# Thermal noise of the pixel source follower with its current source

Dear colleague,

The thermal voltage noise that a pixel's source follower and its current source leave on the column line has the variance

$$\sigma^2=\frac{\gamma kT}{C_L}\left(1+\frac{g_{m2}}{g_{m1}}\right).$$

Here $g_{m1}$ is the transconductance of the follower transistor M1, $g_{m2}$ that of the load transistor M2, $C_L$ the capacitance of the line, $T$ the temperature of both transistors and $\gamma$ their channel noise factor. I derive this from the current balance of the line, repeat the calculation in the time domain, and then follow what it implies for two samples, for a limited bandwidth, for a gain below one and for a gate that is coupled to the source.

## Premises and conventions

1. M1 and M2 are saturated n-channel transistors. The drain of M1 is at a fixed supply potential and its source is on the line. The drain of M2 is on the line, its source is at ground and its gate is at a fixed bias.
2. Each drain current depends on the gate-source voltage of its own transistor and on nothing else. The output conductances and the body transconductance are thus zero. This is the unity-gain premise, as shown below.
3. The row switch has no resistance, and the line is a single capacitance $C_L$ to ground.
4. The gate of M1 is the floating diffusion. Its charge is constant while the noise is considered, and there is no capacitance between gate and source. The line therefore cannot move the gate potential, which stays fixed.
5. Each channel adds to its drain current a white noise current of zero mean, with the one-sided spectral density
$$S_j=4kT\gamma g_{mj},\qquad j=1,2.$$
The two noise currents are independent. This equation defines $\gamma$, taken equal for both transistors. No other noise source is included.
6. The fluctuations are small enough for linear equations, and the line has reached its stationary state.

Spectral densities are one-sided: a variance is the integral of the density over frequencies $f$ from zero to infinity. I write $\omega=2\pi f$ and use the time factor $e^{i\omega t}$.

## The current balance of the line

Let $V$ be the line potential and $V_G$ the gate potential of M1. M1 delivers the current $I_1(V_G-V)$ to the line, and M2 removes the current $I_2$. With the noise currents $i_1$ and $i_2$, both counted positive from drain to source, conservation of charge gives

$$C_L\frac{dV}{dt}=I_1(V_G-V)+i_1-I_2-i_2 .$$

At the operating point $V=V_0$ the two mean currents are equal, $I_1(V_G-V_0)=I_2=I$. Write $V=V_0+v$ and expand the current of M1 to first order:

$$I_1(V_G-V_0-v)=I-g_{m1}v .$$

The sign is negative because a rise of the source lowers the gate-source voltage. The current of M2 has no such term, since its gate and source are both fixed. The constant currents cancel, which leaves

$$C_L\frac{dv}{dt}=-g_{m1}v+i_1-i_2. \tag{1}$$

This equation already contains the asymmetry between the transistors. M1 contributes noise and also the restoring current $-g_{m1}v$. M2 contributes noise and no restoring current. The relaxation time of the line is therefore

$$\tau=\frac{C_L}{g_{m1}},$$

without $g_{m2}$.

The same expansion with a small gate signal $u$ gives $C_L\,dv/dt=g_{m1}(u-v)$ when noise is left out. Its stationary solution is $v=u$, so premise 2 does give unity gain.

## The noise spectrum

For a component at frequency $f$ the derivative in (1) becomes a factor $i\omega$. Each noise current is thus multiplied by a transfer impedance of magnitude squared

$$|Z(f)|^2=\frac{1}{g_{m1}^2+\omega^2C_L^2}.$$

The currents enter (1) with opposite signs. Since they are independent, their cross-spectrum is zero, and their densities add whatever the signs:

$$S_v(f)=\frac{4kT\gamma\,(g_{m1}+g_{m2})}{g_{m1}^2+(2\pi fC_L)^2}. \tag{2}$$

At low frequency this tends to

$$S_v(0)=\frac{4kT\gamma}{g_{m1}}\left(1+\frac{g_{m2}}{g_{m1}}\right).$$

The density falls to half this value at the corner frequency

$$f_c=\frac{g_{m1}}{2\pi C_L}=\frac{1}{2\pi\tau}.$$

## The integrated noise

The variance is the integral of (2) over all positive frequencies. Substitute $x=2\pi fC_L/g_{m1}$, so that $df=g_{m1}\,dx/(2\pi C_L)$:

$$\int_0^\infty\frac{df}{g_{m1}^2+(2\pi fC_L)^2}
=\frac{1}{2\pi g_{m1}C_L}\int_0^\infty\frac{dx}{1+x^2}
=\frac{1}{2\pi g_{m1}C_L}\,\frac{\pi}{2}
=\frac{1}{4g_{m1}C_L}.$$

Multiplication by the numerator of (2) cancels the factor 4:

$$\sigma^2=\frac{4kT\gamma(g_{m1}+g_{m2})}{4g_{m1}C_L}
=\frac{\gamma kT}{C_L}\left(1+\frac{g_{m2}}{g_{m1}}\right). \tag{3}$$

This is the stated result. The two terms in the bracket belong to M1 and M2, in that order. For M1 alone, a larger transconductance lowers the low-frequency density in proportion to $1/g_{m1}$ and widens the band in proportion to $g_{m1}$. The product does not depend on $g_{m1}$. For M2 the noise current is set by $g_{m2}$ while the restoring current is set by $g_{m1}$, so their ratio remains.

There is an equivalent way to read (3). A resistor of conductance $g_{m1}$ at a temperature $T^*$ has the noise current density $4kT^*g_{m1}$. It would put the same noise on the line if

$$T^*=\gamma T\left(1+\frac{g_{m2}}{g_{m1}}\right),$$

and then $\tfrac12C_L\sigma^2=\tfrac12kT^*$. The line fluctuates like a capacitor in equilibrium at $T^*$. The transistors carry a steady current and are not in equilibrium, so $T^*$ need not equal $T$.

## The same variance in the time domain

Put $i=i_1-i_2$, with the density $S=S_1+S_2$. The stationary solution of (1) is

$$v(t)=\frac{1}{C_L}\int_0^\infty e^{-s/\tau}\,i(t-s)\,ds .$$

A white current of one-sided density $S$ has the two-sided density $S/2$, and hence the correlation

$$\langle i(t)\,i(t')\rangle=\frac S2\,\delta(t-t').$$

In the average of $v(t)v(t+\Delta)$ with $\Delta\ge0$, the delta function pairs each noise impulse with itself. An impulse of age $s$ at the first time has age $s+\Delta$ at the second. Therefore

$$\langle v(t)v(t+\Delta)\rangle=\frac{S}{2C_L^2}\int_0^\infty e^{-s/\tau}e^{-(s+\Delta)/\tau}\,ds
=\frac{S\tau}{4C_L^2}\,e^{-\Delta/\tau}. \tag{4}$$

At $\Delta=0$, insertion of $S=4kT\gamma(g_{m1}+g_{m2})$ and $\tau=C_L/g_{m1}$ returns (3). The factor $1/2$ from the two-sided density and the factor $1/2$ from the squared exponential together replace the factor $1/4$ of the frequency integral.

## The difference of two samples

Suppose you sample the line once before and once after the charge transfer, a time $\Delta$ apart, and subtract. I assume that both samples are taken on a settled line and that the signal step is small enough for (1) to hold throughout. The noise of the difference follows from (4):

$$\sigma_\Delta^2=\langle[v(t+\Delta)-v(t)]^2\rangle=2\sigma^2-2\sigma^2e^{-\Delta/\tau}
=2\sigma^2\left(1-e^{-\Delta/\tau}\right). \tag{5}$$

For $\Delta\ll\tau$ the two samples share their noise and the difference tends to zero. For $\Delta\gg\tau$ they are uncorrelated and the variance tends to $2\sigma^2$. Subtraction lowers the thermal noise below that of one sample if $e^{-\Delta/\tau}>1/2$, that is, if $\Delta<\tau\ln2$.

## A limited measuring bandwidth

Suppose instead that you measure the spectrum up to a sharp limit $f_B$ and integrate it. The substitution used for (3) now ends at $x=f_B/f_c$, and the integral of $1/(1+x^2)$ gives an arctangent:

$$\sigma_B^2=\sigma^2\,\frac{2}{\pi}\arctan\frac{f_B}{f_c}. \tag{6}$$

A limit at the corner frequency collects half of the variance. To collect a fraction $\eta$ you need

$$f_B=f_c\tan\frac{\pi\eta}{2}.$$

A measured value can thus be compared with (3) after division by the fraction in (6).

## The ratio under the square law

Both transistors carry the same mean current $I$. Take the square law

$$I=\tfrac12K_jU_j^2,$$

where $U_j$ is the gate-source voltage minus the threshold voltage, and $K_j$ is proportional to the channel width. Differentiation gives

$$g_{mj}=K_jU_j=\frac{2I}{U_j}.$$

The current cancels in the ratio:

$$\frac{g_{m2}}{g_{m1}}=\frac{U_1}{U_2},\qquad
\sigma^2=\frac{\gamma kT}{C_L}\left(1+\frac{U_1}{U_2}\right). \tag{7}$$

Under this law, at fixed $U_1$, the load adds less noise when it runs at a larger overdrive $U_2$. At fixed current that means a smaller $K_2$, since $K_2=2I/U_2^2$. The price is headroom: in the square-law model M2 stays saturated as long as the line potential is at least $U_2$.

Now multiply $I$, $K_1$ and $K_2$ by a common factor $\lambda$, at fixed $C_L$ and $\gamma$. The overdrives stay the same and both transconductances grow by $\lambda$. The line settles faster by the factor $\lambda$, while $\sigma^2$ is unchanged. Within these premises, extra current spent in this way buys speed and leaves the integrated thermal noise as it was.

## A gain below one

Next I relax premise 2. Let M1 have the body transconductance $g_{mb}$, with its body grounded, and let the transistors have the output conductances $g_{d1}$ and $g_{d2}$. A rise $v$ of the line then reduces the net current into it by $Gv$, with

$$G=g_{m1}+g_{mb}+g_{d1}+g_{d2}.$$

A gate signal $u$ still enters through $g_{m1}$ alone, so the balance reads

$$C_L\frac{dv}{dt}=g_{m1}u-Gv+i_1-i_2 .$$

The low-frequency gain is $A=g_{m1}/G$. If premise 5 still gives the noise currents, the frequency integral is the previous one with $G$ in the denominator:

$$\sigma^2=\frac{\gamma kT\,(g_{m1}+g_{m2})}{C_LG}
=A\,\frac{\gamma kT}{C_L}\left(1+\frac{g_{m2}}{g_{m1}}\right). \tag{8}$$

Referred to the gate, the variance is $\sigma^2/A^2$, which is $1/A$ times the unity-gain expression. A gain below one therefore lowers the noise on the line and raises the noise relative to the signal.

## A gate coupled to the source

Finally I restore premise 2 and relax the second part of premise 4. Let the isolated diffusion have the capacitance $C_F$ to fixed potentials and $C_{GS}$ to the source of M1. Its charge is constant, so a line fluctuation $v$ moves the gate by $v_G$ with

$$C_Fv_G+C_{GS}(v_G-v)=0,\qquad v_G=\beta v,\qquad \beta=\frac{C_{GS}}{C_F+C_{GS}} .$$

The gate follows the line in part, and the restoring current shrinks to $g_{m1}(1-\beta)v$. The line also charges $C_F$ and $C_{GS}$ in series, so its capacitance becomes

$$C'=C_L+\frac{C_FC_{GS}}{C_F+C_{GS}} .$$

With these two replacements the integral gives

$$\sigma^2=\frac{\gamma kT}{(1-\beta)C'}\left(1+\frac{g_{m2}}{g_{m1}}\right). \tag{9}$$

This exceeds (3) if $(1-\beta)C'<C_L$. Inserting $\beta$ and $C'$ turns the condition into

$$\frac{C_F^2}{C_F+C_{GS}}<C_L ,$$

which is met whenever $C_F\le C_L$ and $C_{GS}>0$. For $C_{GS}=0$, (9) returns to (3).

The charge signal follows from the same balance. A charge of magnitude $q$ placed on the diffusion gives $C_Fv_G+C_{GS}(v_G-v)=q$. In the settled state unity gain makes $v=v_G$, the second term vanishes, and the line moves by $q/C_F$. This holds for any $C_{GS}$, including the value zero used below.

## A cooled sensor with a long column line

Take a line of 5 pF in a sensor at 200 K, under premises 1 to 6 and the square law. The remaining parameters are assumed and define a model pixel:

- channel noise factor $\gamma=$ 0.7
- bias current $I=$ 5 µA
- overdrives $U_1=$ 0.2 V and $U_2=$ 0.4 V
- diffusion capacitance $C_F=$ 1.6 fF
- time between the two samples $\Delta=$ 2 µs

The transconductances $2I/U_j$ are 50 µA/V for M1 and 25 µA/V for M2, with the ratio 0.500. The line relaxes in $\tau=$ 100 ns, and the corner frequency is 1.59 MHz.

The capacitor scale $\sqrt{kT/C_L}$ is 23.5 µV. Equation (3) multiplies its square by $\gamma(1+g_{m2}/g_{m1})=$ 1.05, which gives

$$\sigma=\sqrt{\frac{\gamma kT}{C_L}\left(1+\frac{g_{m2}}{g_{m1}}\right)},$$

equal to 24.1 µV rms in a single sample. The load supplies the fraction 0.333 of the variance.

The variance $\sigma^2$ of a single sample is plotted against the load overdrive $U_2$, with $C_L=$ 5 pF, $T=$ 200 K, $\gamma=$ 0.7, $I=$ 5 µA and $U_1=$ 0.2 V held fixed. It falls towards the level of M1 alone as $U_2$ grows, steeply at first and then ever more slowly. The gap between the curve and that level is the contribution of the load, which equals that of M1 at $U_2=U_1$.

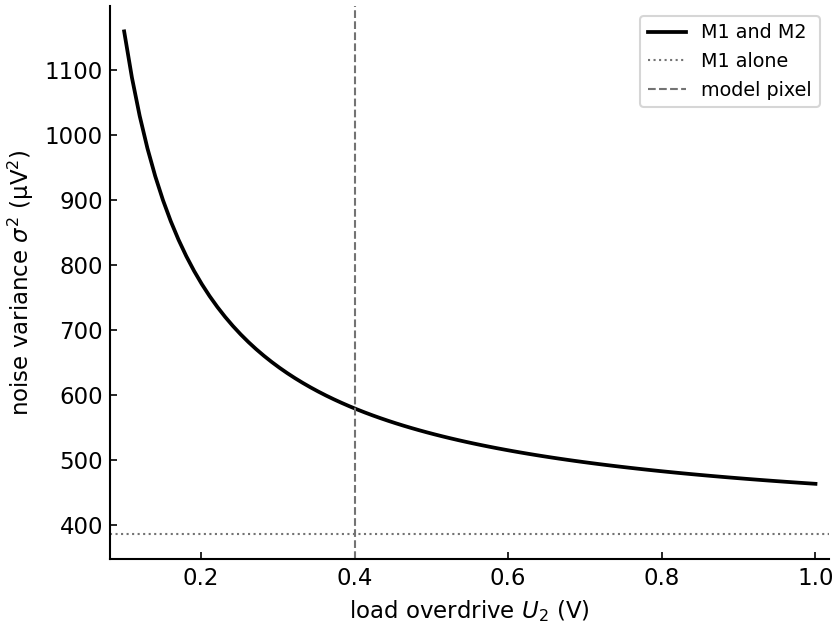

For the difference of two samples, (5) gives 34.1 µV rms. One electron moves the line by $e/C_F$, where $e$ is the elementary charge; this is 100 µV. The thermal noise of the follower and its current source in this model pixel thus corresponds to 0.340 electrons rms after subtraction.